\section*{Junction displacement by counter-diffusion}

\textbf{Lecturer:} A boron-doped silicon layer sits on phosphorus-doped silicon, and the pair is annealed. Put $x=0$ at the original interface, with $x>0$ in the layer and $x<0$ in the substrate. The layer starts with a uniform acceptor concentration $C_e$, the substrate with a uniform donor concentration $C_s$. The \emph{metallurgical junction} is the plane where the two concentrations are equal, so it starts at $x=0$. We want its position $x_j$ after a time $t$.

\textbf{Student:} Which physics do you assume?

\textbf{Lecturer:} Growth is finished and the doping steps are abrupt at $t=0$. Each dopant obeys Fick's law independently of the other, with no drift in an electric field. Its diffusivity is the same in layer and substrate and does not depend on concentration. There is no segregation at the interface. At first both dopants share one diffusivity $D$, and both the layer and the substrate extend without end.

\subsection*{Problem 1: How does the substrate dopant spread?}

Find the donor concentration $N_s(x,t)$ that starts as $C_s$ for $x<0$ and zero for $x>0$.

\textit{Solution.}

\textbf{Lecturer:} Cut the initial donor distribution into thin sheets. A sheet of unit dose at $x'$ spreads into a Gaussian, and because the diffusion equation is linear, the sheets add:
\begin{equation}
N_s(x,t)=C_s\int_{-\infty}^{0}\frac{e^{-(x-x')^2/(4Dt)}}{\sqrt{4\pi Dt}}\,dx' .
\end{equation}
Substitute $y=(x-x')/(2\sqrt{Dt})$. The limit $x'=0$ becomes $u=x/(2\sqrt{Dt})$, and $x'=-\infty$ becomes $y=+\infty$. Hence
\begin{equation}
N_s=\frac{C_s}{\sqrt{\pi}}\int_u^\infty e^{-y^2}dy
=\frac{C_s}{2}\,\mathrm{erfc}(u),
\qquad u=\frac{x}{2\sqrt{Dt}},
\end{equation}
with the convention $\mathrm{erfc}(u)=(2/\sqrt{\pi})\int_u^\infty e^{-y^2}dy$.

\textbf{Student:} A furnace has ramps. Your $D$ is constant in time.

\textbf{Lecturer:} Suppose $D$ varies in time but stays uniform in space. Define $s=\int_0^t D(t')\,dt'$. Then $\partial N/\partial t=D\,\partial N/\partial s$, and the diffusion equation becomes
\begin{equation}
\frac{\partial N}{\partial s}=\frac{\partial^2N}{\partial x^2}.
\end{equation}
The solution keeps its form with $Dt$ replaced by $s$. For a constant temperature we return to $s=Dt$.

\subsection*{Problem 2: Where does the layer dopant go?}

Find the acceptor concentration $N_e(x,t)$ without doing a second integral.

\textit{Solution.}

\textbf{Student:} I would have done the second integral. Boron starts on the other side, so it is a different problem.

\textbf{Lecturer:} Compare the normalized profiles. Define
\begin{equation}
w(x,t)=\frac{N_s}{C_s}+\frac{N_e}{C_e}.
\end{equation}
At $t=0$ the first term is one in the substrate and zero in the layer, while the second does the opposite. So $w=1$ on both sides. With equal diffusivities, $w$ itself obeys the diffusion equation. The constant $w=1$ solves that equation and matches the start. Since the bounded solution is unique, $w$ remains one:
\begin{equation}
\frac{N_e}{C_e}=1-\frac{N_s}{C_s}
=1-\frac12\,\mathrm{erfc}(u)=\frac12\,\mathrm{erfc}(-u).
\end{equation}

\textbf{Student:} Then the dopants exchange places one for one?

\textbf{Lecturer:} Fraction for fraction, not atom for atom. If a fraction $f$ of the donor concentration has arrived at a point, a fraction $f$ of the acceptor concentration has left it. The corresponding concentrations are $fC_s$ and $fC_e$, which differ when $C_s\ne C_e$.

\subsection*{Problem 3: Where is the junction?}

Find $x_j(t)$, its direction of motion and the concentration of each dopant at the junction.

\textit{Solution.}

\textbf{Student:} My guess is that it stays put. The profiles are mirror images in shape, and both are halved at the interface.

\textbf{Lecturer:} Use your own observation. At $x=0$ and any $t>0$, the donor concentration is $C_s/2$ and the acceptor concentration is $C_e/2$. They are equal if and only if $C_s=C_e$. For $C_s>C_e$ the old interface plane has become n-type, so the junction has moved away from it.

To find where it went, write $f=N_s/C_s$. Equality of the two concentrations means
\begin{equation}
fC_s=(1-f)C_e
\quad\Longrightarrow\quad
f=\frac{C_e}{C_s+C_e}.
\end{equation}
Since $f=\tfrac12\mathrm{erfc}(u)$,
\begin{equation}
\mathrm{erfc}\!\left(\frac{x_j}{2\sqrt{Dt}}\right)=\frac{2C_e}{C_s+C_e},
\end{equation}
and therefore
\begin{equation}
x_j=2\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{2C_e}{C_s+C_e}\right).
\end{equation}
Here $\mathrm{erfc}^{-1}$ is the inverse function, not a reciprocal. The function $\mathrm{erfc}$ falls strictly from 2 to 0, and the right-hand side of its equation lies between these values. There is thus one junction.

\textbf{Student:} And the direction?

\textbf{Lecturer:} Since $\mathrm{erfc}(0)=1$, the sign follows from comparing $2C_e/(C_s+C_e)$ with one. If $C_s>C_e$, the ratio is below one and $x_j>0$: the junction enters the layer. If $C_e>C_s$, then $x_j<0$ and it enters the substrate. Either way it moves into the more lightly doped side. Exchanging the two concentrations turns the ratio $r$ into $2-r$, and $\mathrm{erfc}(-z)=2-\mathrm{erfc}(z)$ then reverses the sign of $x_j$ at unchanged magnitude.

\textbf{Student:} Does the concentration at the junction drop as the profiles flatten?

\textbf{Lecturer:} No. Insert the fraction $f$:
\begin{equation}
N_s(x_j)=N_e(x_j)=\frac{C_sC_e}{C_s+C_e}.
\end{equation}
Time has disappeared. The junction follows a plane of fixed donor concentration, and that plane moves as $\sqrt t$. Its speed is
\begin{equation}
\frac{dx_j}{dt}=\frac{x_j}{2t}.
\end{equation}

\subsection*{Problem 4: When does the surface matter?}

Let the layer have thickness $L$ and a surface at $x=L$ through which no dopant passes. Find the equation for the junction and the time at which it reaches the surface. Take $C_s>C_e$.

\textit{Solution.}

\textbf{Student:} You let the layer extend forever. Mine ends.

\textbf{Lecturer:} Reflect the initial profile in the surface. The reflected donor source occupies $x>2L$, which gives
\begin{equation}
\frac{N_s}{C_s}=\frac12\left[\mathrm{erfc}(u)+\mathrm{erfc}(2\lambda-u)\right],
\qquad \lambda=\frac{L}{2\sqrt{Dt}} .
\end{equation}
This profile is symmetric about $x=L$, so its slope and its flux vanish there. The argument of Problem 2 survives, because $w=1$ also carries no flux through the surface. The junction condition is again $N_s/C_s=C_e/(C_s+C_e)$, or
\begin{equation}
\mathrm{erfc}(u_j)+\mathrm{erfc}(2\lambda-u_j)=\frac{2C_e}{C_s+C_e},
\qquad u_j=\frac{x_j}{2\sqrt{Dt}} .
\end{equation}

\textbf{Student:} So the surface pushes the junction back towards the substrate?

\textbf{Lecturer:} Check the sign. The reflected term is positive, so it raises the donor concentration everywhere in the layer. The donor fraction decreases from the interface to the surface, since for $u<\lambda$
\begin{equation}
\frac{d}{du}\left(\frac{N_s}{C_s}\right)
=\frac{1}{\sqrt\pi}\left[e^{-(2\lambda-u)^2}-e^{-u^2}\right]<0 .
\end{equation}
A higher donor profile therefore reaches the required fraction nearer the surface. The finite layer has the larger $x_j$. The formula of Problem 3 is recovered as $\lambda\to\infty$ at fixed $u_j$, and this is the meaning of a distant surface.

The junction arrives at the surface when $u_j=\lambda$. Both terms are then equal, so
\begin{equation}
\mathrm{erfc}(\lambda_c)=\frac{C_e}{C_s+C_e},
\qquad
t_c=\frac{L^2}{4D\lambda_c^2}.
\end{equation}
After $t_c$ the whole layer is n-type: $\lambda$ continues to fall, and even the lowest donor fraction, the one at the surface, exceeds the fraction needed for equality.

\subsection*{Problem 5: What if the diffusivities differ?}

Return to the distant surface. Let the substrate dopant have diffusivity $D_s$ and the layer dopant $D_e$. For $C_s>C_e$, bound $x_j$ without knowing $D_e$.

\textit{Solution.}

\textbf{Student:} This is my real objection. Boron and phosphorus are different atoms. Why should they share one $D$?

\textbf{Lecturer:} Drop that premise. Each profile keeps its own error function, and equality of the concentrations reads
\begin{equation}
C_s\,\mathrm{erfc}\!\left(\frac{x_j}{2\sqrt{D_st}}\right)
=C_e\,\mathrm{erfc}\!\left(-\frac{x_j}{2\sqrt{D_et}}\right).
\end{equation}
The donor profile falls with $x$ and the acceptor profile rises, so there is one crossing. At $x=0$ the donors are still in excess, $C_s/2$ against $C_e/2$, which puts the crossing at $x_j>0$. The complementary error function on the right then has a negative argument, and its value lies between 1 and 2. Consequently
\begin{equation}
\frac{C_e}{C_s}<\mathrm{erfc}\!\left(\frac{x_j}{2\sqrt{D_st}}\right)<\frac{2C_e}{C_s}.
\end{equation}
Because $\mathrm{erfc}$ decreases, inversion reverses the inequalities:
\begin{equation}
\mathrm{erfc}^{-1}\!\left(\frac{2C_e}{C_s}\right)
<\frac{x_j}{2\sqrt{D_st}}<
\mathrm{erfc}^{-1}\!\left(\frac{C_e}{C_s}\right).
\end{equation}

\textbf{Student:} So the layer dopant's diffusivity cannot move the junction out of that window, whatever it is?

\textbf{Lecturer:} For positive $D_e$, yes. The layer dopant can lose at most half its concentration at any point on its own side. The substrate dopant's diffusivity, by contrast, sets the length scale $2\sqrt{D_st}$.

\subsection*{Problem 6: A lightly doped layer on a heavily doped substrate}

A layer with 2 × 10¹⁴ boron atoms per cm$^3$ lies on silicon with 10¹⁸ phosphorus atoms per cm$^3$. The anneal is at 1180~$^\circ$C. Assume a common diffusivity of 100~nm$^2$/s at that temperature, an anneal time of 1200~s and a layer thickness of 4~$\mu$m. Find the junction position, check the effect of the surface, and compare two ways of reducing the displacement.

\textit{Solution.}

\textbf{Student:} Where does the temperature enter?

\textbf{Lecturer:} Through $D$. Since $D$ is assumed, the lengths and times below belong to this model. The scaled position $x_j/(2\sqrt{Dt})$ needs the two doping levels and no value of $D$.

First the argument of the inverse function:
\begin{equation}
r=\frac{2C_e}{C_s+C_e}.
\end{equation}
It equals 4.00 × 10⁻⁴, and its inverse complementary error function is 2.50. The diffusion length is $2\sqrt{Dt}=$ 0.693~$\mu$m. Their product gives
\begin{equation}
x_j=2\sqrt{Dt}\;\mathrm{erfc}^{-1}(r),
\end{equation}
which is 1.73~$\mu$m, measured from the original interface into the boron-doped layer.

\textbf{Student:} That is more than twice the diffusion length. How can the junction outrun the diffusion?

\textbf{Lecturer:} The diffusion length does not mark the end of the profile. The junction needs a donor fraction of $r/2$, here 2.00 × 10⁻⁴, and the tail of the error function supplies it at that distance. The concentration of either dopant there is 2.00 × 10¹⁴~cm$^{-3}$. The acceptors have hardly been diluted: they have lost the same fraction, $r/2$.

Setting the two concentrations equal picks out the crossing of the donor and acceptor profiles, plotted here with a distant surface for $C_s=$ 10¹⁸~cm$^{-3}$, $C_e=$ 2 × 10¹⁴~cm$^{-3}$, $D=$ 100~nm$^2$/s and $t=$ 1200~s. At one diffusion length from the interface the donors still far outnumber the acceptors. Their steep tail meets the acceptor profile only farther out, where that profile is almost flat.

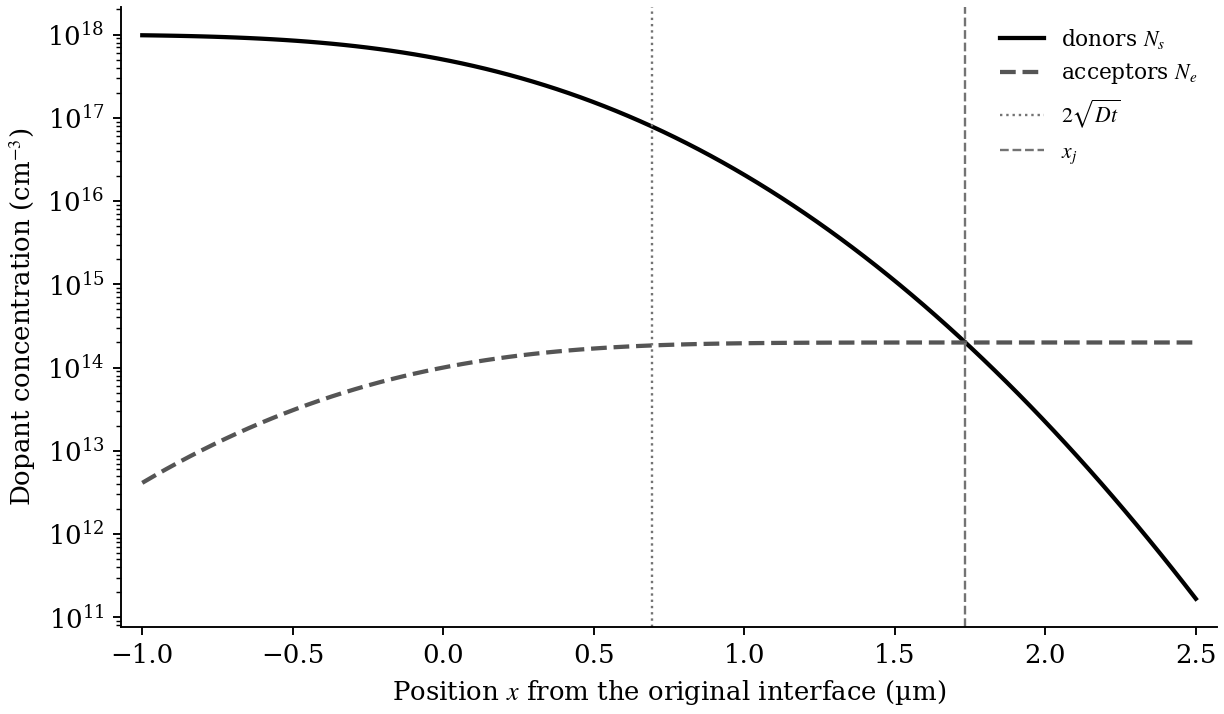

\textbf{Student:} And the surface?

\textbf{Lecturer:} Solve the finite-layer equation of Problem 4 with $\lambda=$ 5.77. It gives $x_j=$ 1.73~$\mu$m, so the surface is distant in this example. A thickness of 2.27~$\mu$m remains p-type. The junction would reach the surface at $t_c=$ 5780~s, with $\lambda_c=$ 2.63.

\textbf{Student:} My objection about unequal diffusivities still stands.

\textbf{Lecturer:} Then keep the assumed value for phosphorus and leave that of boron free. With the surface taken as distant, Problem 5 confines the junction between 1.73 and 1.82~$\mu$m. The equal-diffusivity result lies inside this window.

\textbf{Student:} To pull the junction back, I would cut the substrate doping to one tenth.

\textbf{Lecturer:} Put that in the formula: $x_j$ becomes 1.41~$\mu$m. Now leave the doping alone and cut the time to one quarter. The square-root law halves the displacement, to 0.867~$\mu$m. In this model the shorter anneal is the stronger of the two measures.

\textbf{Student:} So the doping ratio fixes how many diffusion lengths the junction travels, and the anneal fixes the length.

\textbf{Lecturer:} Yes, and the more lightly doped side fixes the direction. Here that side is the layer, which loses 1.73~$\mu$m of its p-type thickness.